\section{Path-cut duality of complementary switch networks}

A static complementary gate drives its output $Y$ through two transistor networks: an NMOS network between $Y$ and ground, and a PMOS network between the supply $V_{DD}$ and $Y$. If the PMOS network is the planar dual of the NMOS network, with the terminals treated as described below, then for every steady input exactly one of the two conducts. The proof turns a conducting path in one network into a cut of the other.

\subsection{Premises and conventions}

\textbf{Switches.} Each transistor is a two-way switch between its source and drain. Its gate terminal carries a steady logic signal, $0$ or $1$, and draws no current. An NMOS switch is closed when its signal is $1$ and open when it is $0$. A PMOS switch is closed when its signal is $0$ and open when it is $1$.

\textbf{Pull-down graph.} The NMOS network is a finite connected graph $N$ with edge set $E$. Each edge is one transistor and each vertex is one circuit node. Two distinct vertices are the terminals: the output $Y$ and ground. Parallel edges are allowed, and several transistors may share one input signal.

\textbf{Planarity with terminals.} Add to $N$ a closing edge $e$ that joins $Y$ to ground, and call the result
\begin{equation}
H = N + e .
\end{equation}
The premise is that $H$, and not merely $N$, can be drawn in the plane without crossings. One such drawing is fixed, with every edge a polygonal arc. The closing edge is a construction line and no transistor.

\textbf{Dual network.} The faces of $H$ are the connected regions left when the drawing is removed from the plane, the unbounded region included. The dual graph $H^*$ has one vertex for each face. For each edge $f$ of $H$ it has one edge $f^*$, which joins the faces on the two sides of $f$. Let $p$ and $q$ be the faces on the two sides of $e$. The pull-up network is
\begin{equation}
P = H^* - e^* ,
\end{equation}
with $q$ connected to $V_{DD}$ and $p$ connected to $Y$. Each edge $f^*$ of $P$ is a PMOS transistor whose gate carries the same signal as the NMOS transistor $f$.

The terminals $p$ and $q$ are distinct. Since $N$ is connected, it contains a path from $Y$ to ground, and this path together with $e$ is a simple closed polygon. By the Jordan curve theorem for polygons, the two sides of $e$ lie in different regions of the plane, one inside and one outside the polygon. Hence $p\neq q$.

\textbf{Closed sets.} For a given steady input let $S\subseteq E$ be the set of edges whose signal is $1$. The closed NMOS switches are the edges in $S$. The closed PMOS switches are
\begin{equation}
\{\, f^* : f\in E\setminus S \,\}. \label{eq:closed}
\end{equation}
A network \emph{conducts} if its closed switches contain a path between its two terminals.

\subsection{The theorem}

\textbf{Statement.} For every $S\subseteq E$, exactly one of the networks $N$ and $P$ conducts.

The proof has two parts. The first excludes that both conduct, and the second excludes that neither does.

\subsubsection*{Part 1: the networks do not both conduct}

Suppose $N$ conducts. Then $S$ contains a simple path $\Gamma$ from $Y$ to ground, and
\begin{equation}
C = \Gamma + e
\end{equation}
is a simple closed polygon. It divides the plane into an inside and an outside.

Each face of $H$ is connected and does not meet $C$, so it lies entirely inside or entirely outside. For an edge $f$ of $H$ there are two cases.
\begin{itemize}
\item If $f$ belongs to $C$, the faces on its two sides lie on opposite sides of $C$, by the Jordan curve theorem for polygons.
\item If $f$ does not belong to $C$, the interior of the arc $f$ does not meet $C$. A small disc around a point of this interior also avoids $C$, so it lies in one of the two regions. The disc meets the faces on both sides of $f$, so both faces lie in that region.
\end{itemize}

Applied to $e$, the first case puts $p$ and $q$ on opposite sides of $C$. Any path in $P$ from $q$ to $p$ must therefore contain an edge that changes sides. By the two cases this edge is $f^*$ for some $f$ in $C$. It is not $e^*$, because $e^*$ was deleted from $P$. So $f$ belongs to $\Gamma\subseteq S$, its signal is $1$, and the PMOS switch $f^*$ is open. Every path from $q$ to $p$ thus contains an open switch, and $P$ does not conduct.

\subsubsection*{Part 2: at least one network conducts}

Suppose $N$ does not conduct. Let $X$ be the set of vertices that can be reached from $Y$ along edges in $S$, with $Y$ itself included. Then $Y\in X$, and ground is not in $X$. Let
\begin{equation}
\delta(X)=\{\text{edges of } H \text{ with exactly one end in } X\}
\end{equation}
be the cut defined by $X$. It has two properties.
\begin{itemize}
\item It contains $e$, because $e$ joins $Y$ to ground.
\item It contains no edge of $S$. If an edge of $S$ had one end in $X$, its other end would be reachable too and would lie in $X$.
\end{itemize}

Now consider the subgraph $K^*$ of $H^*$ formed by the edges $f^*$ with $f\in\delta(X)$. Because $H$ is connected, the boundary of each face is traced by a single closed walk, which traverses an edge once for each side of the edge that borders the face. Along this walk the current vertex enters or leaves $X$ exactly when an edge of $\delta(X)$ is traversed. The walk returns to its starting vertex, so the number of such traversals is even. This number is the degree of the face in $K^*$, with a loop counted twice. Hence
\begin{equation}
\deg_{K^*}(\varphi)\equiv 0 \pmod 2 \quad\text{for every face } \varphi . \label{eq:even}
\end{equation}

Delete $e^*$ from $K^*$. Since $p\neq q$, this lowers the degrees of $p$ and $q$ by one each and changes no other degree. In $K^*-e^*$ the vertices $p$ and $q$ therefore have odd degree, and all other vertices have even degree.

In any connected component of a finite graph the sum of the degrees is twice the number of edges, and so it is even. The component that contains $q$ must then contain a second vertex of odd degree, which can be none but $p$. So $K^*-e^*$ contains a path from $q$ to $p$. Each of its edges is $f^*$ for some $f\in\delta(X)\setminus\{e\}$, and such an $f$ is not in $S$. By \eqref{eq:closed} all these PMOS switches are closed, and $P$ conducts. This completes the proof.

\subsubsection*{Paths and cuts}

Let $K\subseteq E$ be any set of edges, and put $S=E\setminus K$. The theorem then reads: removing $K$ from $N$ separates $Y$ from ground if and only if the edges $\{f^*: f\in K\}$ contain a path between the terminals of $P$. The minimal cuts of the pull-down network are thus the simple terminal-to-terminal paths of the pull-up network.

\subsection{Consequence for the static gate}

Let $F_N$ be $1$ if the pull-down network conducts and $0$ otherwise, and define $F_P$ likewise for the pull-up network. The theorem holds for every $S$, hence for every $S$ that an input can produce, also when transistors share signals. So
\begin{equation}
F_N+F_P=1 \label{eq:sum}
\end{equation}
for every steady input.

\textbf{No floating output.} By \eqref{eq:sum} at least one network conducts, so $Y$ is joined to ground or to $V_{DD}$ through closed switches.

\textbf{No supply short.} The two networks have the node $Y$ and no other node in common. A simple path of closed switches from $V_{DD}$ to ground starts in $P$ and ends in $N$, so it passes through $Y$. Its first part would make $P$ conduct and its second part would make $N$ conduct, which \eqref{eq:sum} excludes.

The output is $1$ when $P$ conducts and $0$ when $N$ conducts. The logic function is therefore $Y=F_P=1-F_N$.

\subsection{The dual of the OAI221 pull-down network}

The OAI221 gate has the inputs $A_1,A_2,B_1,B_2,C$ and the function
\begin{equation}
Y=\overline{(A_1\lor A_2)\land(B_1\lor B_2)\land C}.
\end{equation}
Its pull-down graph has the vertices $Y,u,v$ and ground. The edges $A_1$ and $A_2$ join $Y$ to $u$, the edges $B_1$ and $B_2$ join $u$ to $v$, and the edge $C$ joins $v$ to ground. Draw this chain vertically with $A_1,B_1$ on the left and $A_2,B_2$ on the right, and lead the closing edge $e$ around the right-hand side. Euler's formula for a connected plane graph with 4 vertices and 6 edges gives $2-4+6=4$ faces. Their boundaries are
\begin{equation}
\begin{aligned}
\alpha&:\{A_1,A_2\}, & \beta&:\{B_1,B_2\},\\
q&:\{A_1,B_1,C,e\}, & p&:\{A_2,B_2,C,e\}.
\end{aligned}
\end{equation}

Property \eqref{eq:even} can be checked with $X$ a single vertex. The numbers of edges shared by the cut around a vertex (rows $Y,u,v$, ground) and the boundary of a face (columns $\alpha,\beta,q,p$) are
\begin{equation}
\begin{pmatrix}2&0&2&2\\2&2&2&2\\0&2&2&2\\0&0&2&2\end{pmatrix},
\end{equation}
and all entries are even.

Each edge appears in two face boundaries, and these give the ends of its dual. The edge $A_1^*$ joins $q$ to $\alpha$, and $A_2^*$ joins $\alpha$ to $p$. The edge $B_1^*$ joins $q$ to $\beta$, and $B_2^*$ joins $\beta$ to $p$. The edge $C^*$ joins $q$ to $p$ directly. The pull-up network thus consists of three parallel branches between $V_{DD}$ and $Y$: $A_1^*$ and $A_2^*$ in series, $B_1^*$ and $B_2^*$ in series, and $C^*$ alone.

Let $a_1,a_2,b_1,b_2,c\in\{0,1\}$ be the input values. The numbers of simple conducting paths in the two networks are
\begin{equation}
\begin{aligned}
n_N&=(a_1+a_2)(b_1+b_2)\,c,\\
n_P&=(1-a_1)(1-a_2)+(1-b_1)(1-b_2)+(1-c).
\end{aligned}
\end{equation}
A network conducts when its number is positive. With $x\lor y=x+y-xy$ for the parallel pairs, and with the rule that a parallel connection is open when all its branches are open,
\begin{equation}
\begin{aligned}
F_N&=(a_1+a_2-a_1a_2)(b_1+b_2-b_1b_2)\,c,\\
F_P&=1-\bigl[1-(1-a_1)(1-a_2)\bigr]\bigl[1-(1-b_1)(1-b_2)\bigr]c .
\end{aligned}
\end{equation}
Since $1-(1-a_1)(1-a_2)=a_1+a_2-a_1a_2$, and likewise for $b_1,b_2$, the sum is $F_N+F_P=1$, as \eqref{eq:sum} requires. Of the $2^5$ inputs, 9 make the pull-down network conduct and 23 make the pull-up network conduct.

\subsection{Numerical illustration: output levels of an OAI221 gate}

Replace the ideal switches by linear conductances: $g_1$ for a closed switch and $g_0<g_1$ for an open one, with the same two values for NMOS and PMOS. No current is drawn from $Y$. The model parameters are an assumed $g_1$ of 100~$\mu$A/V and an assumed $g_0$ of 10~nA/V, and the supply is 0.8~V.

If the NMOS transistor $f$ has conductance $g_f$, its PMOS partner has
\begin{equation}
h_f=\frac{k^2}{g_f},\qquad k^2=g_1g_0,
\end{equation}
because one of the two is closed and the other is open. The series and parallel rules give the conductance $G_N$ of the pull-down network,
\begin{equation}
\frac1{G_N}=\frac1{g_{A_1}+g_{A_2}}+\frac1{g_{B_1}+g_{B_2}}+\frac1{g_C}, \label{eq:gn}
\end{equation}
and the conductance $G_P$ of the pull-up network,
\begin{equation}
\begin{aligned}
G_P&=\frac{1}{1/h_{A_1}+1/h_{A_2}}+\frac{1}{1/h_{B_1}+1/h_{B_2}}+h_C\\
&=\frac{k^2}{g_{A_1}+g_{A_2}}+\frac{k^2}{g_{B_1}+g_{B_2}}+\frac{k^2}{g_C}
=\frac{k^2}{G_N}.
\end{aligned}
\end{equation}
The output voltage $V_Y$ and the supply current $I$ follow from the two conductances in series:
\begin{equation}
V_Y=\frac{V_{DD}\,G_P}{G_N+G_P}=\frac{V_{DD}\,k^2}{G_N^2+k^2},\qquad
I=\frac{V_{DD}\,k^2}{G_N+k^2/G_N}. \label{eq:vi}
\end{equation}

\textbf{Highest low level.} $V_Y$ falls as $G_N$ rises, so the highest low level belongs to the smallest $G_N$ among the inputs for which the pull-down network conducts. These inputs have $g_C=g_1$ and at least one closed switch in each pair. By \eqref{eq:gn} the minimum $G_L$ occurs with exactly one closed switch in each pair, for example at $A_1=B_1=C=1$ and $A_2=B_2=0$:
\begin{equation}
\frac1{G_L}=\frac{2}{g_1+g_0}+\frac1{g_1}.
\end{equation}
This gives $G_L$ = 33.3~$\mu$A/V, an output of 0.719~mV and a supply current of 24.0~nA.

\textbf{Lowest high level.} This level belongs to the largest $G_N$ among the other inputs, which leave a pair or $C$ fully open. With one pair open and all other switches closed, \eqref{eq:gn} gives
\begin{equation}
\frac1{G_H}=\frac1{2g_0}+\frac{3}{2g_1}.
\end{equation}
With $C$ open and both pairs closed, $1/G_N=1/g_0+1/g_1$. This exceeds $1/G_H$ by $1/(2g_0)-1/(2g_1)>0$, so $G_H$ is the maximum. It occurs, for example, at $A_1=A_2=0$ and $B_1=B_2=C=1$. The output then lies 0.320~mV below $V_{DD}$, and the supply current is 16.0~nA.

\textbf{Largest supply current.} The denominator $G_N+k^2/G_N$ in \eqref{eq:vi} rises with $G_N$ for $G_N>k$ and falls for $G_N<k$. Here $k$ = 1~$\mu$A/V, and $G_H<k<G_L$. The largest current among the inputs with a low output is therefore the one at $G_L$, and the largest among those with a high output is the one at $G_H$. The former is the larger of the two. For all $2^5$ steady inputs of this model gate, the output lies within 0.719~mV of ground or within 0.320~mV of $V_{DD}$, and the supply current does not exceed 24.0~nA.

The step from the ordering $G_H<k<G_L$ to the largest supply current is illustrated by plotting $I$ from \eqref{eq:vi} against $G_N$, with $V_{DD}$ = 0.8~V, $g_1$ = 100~$\mu$A/V and $g_0$ = 10~nA/V held fixed. The current peaks at $G_N=k$ and falls off on both sides. No steady input gives a $G_N$ between $G_H$ and $G_L$, so the gate stays off the peak, and the larger of the two marked currents is the one at $G_L$.

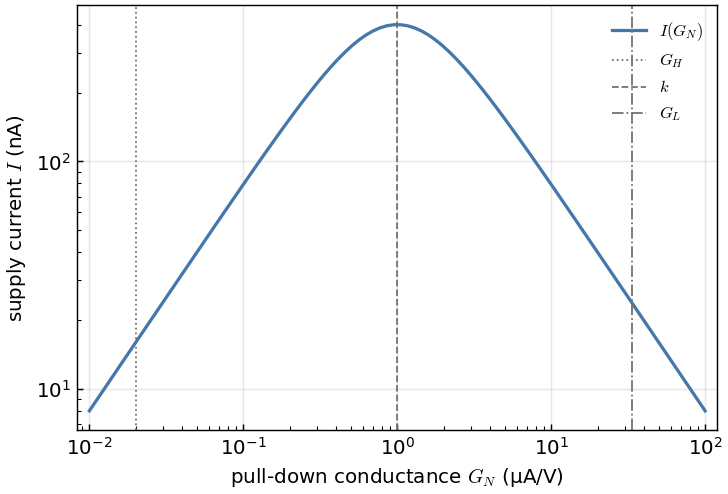

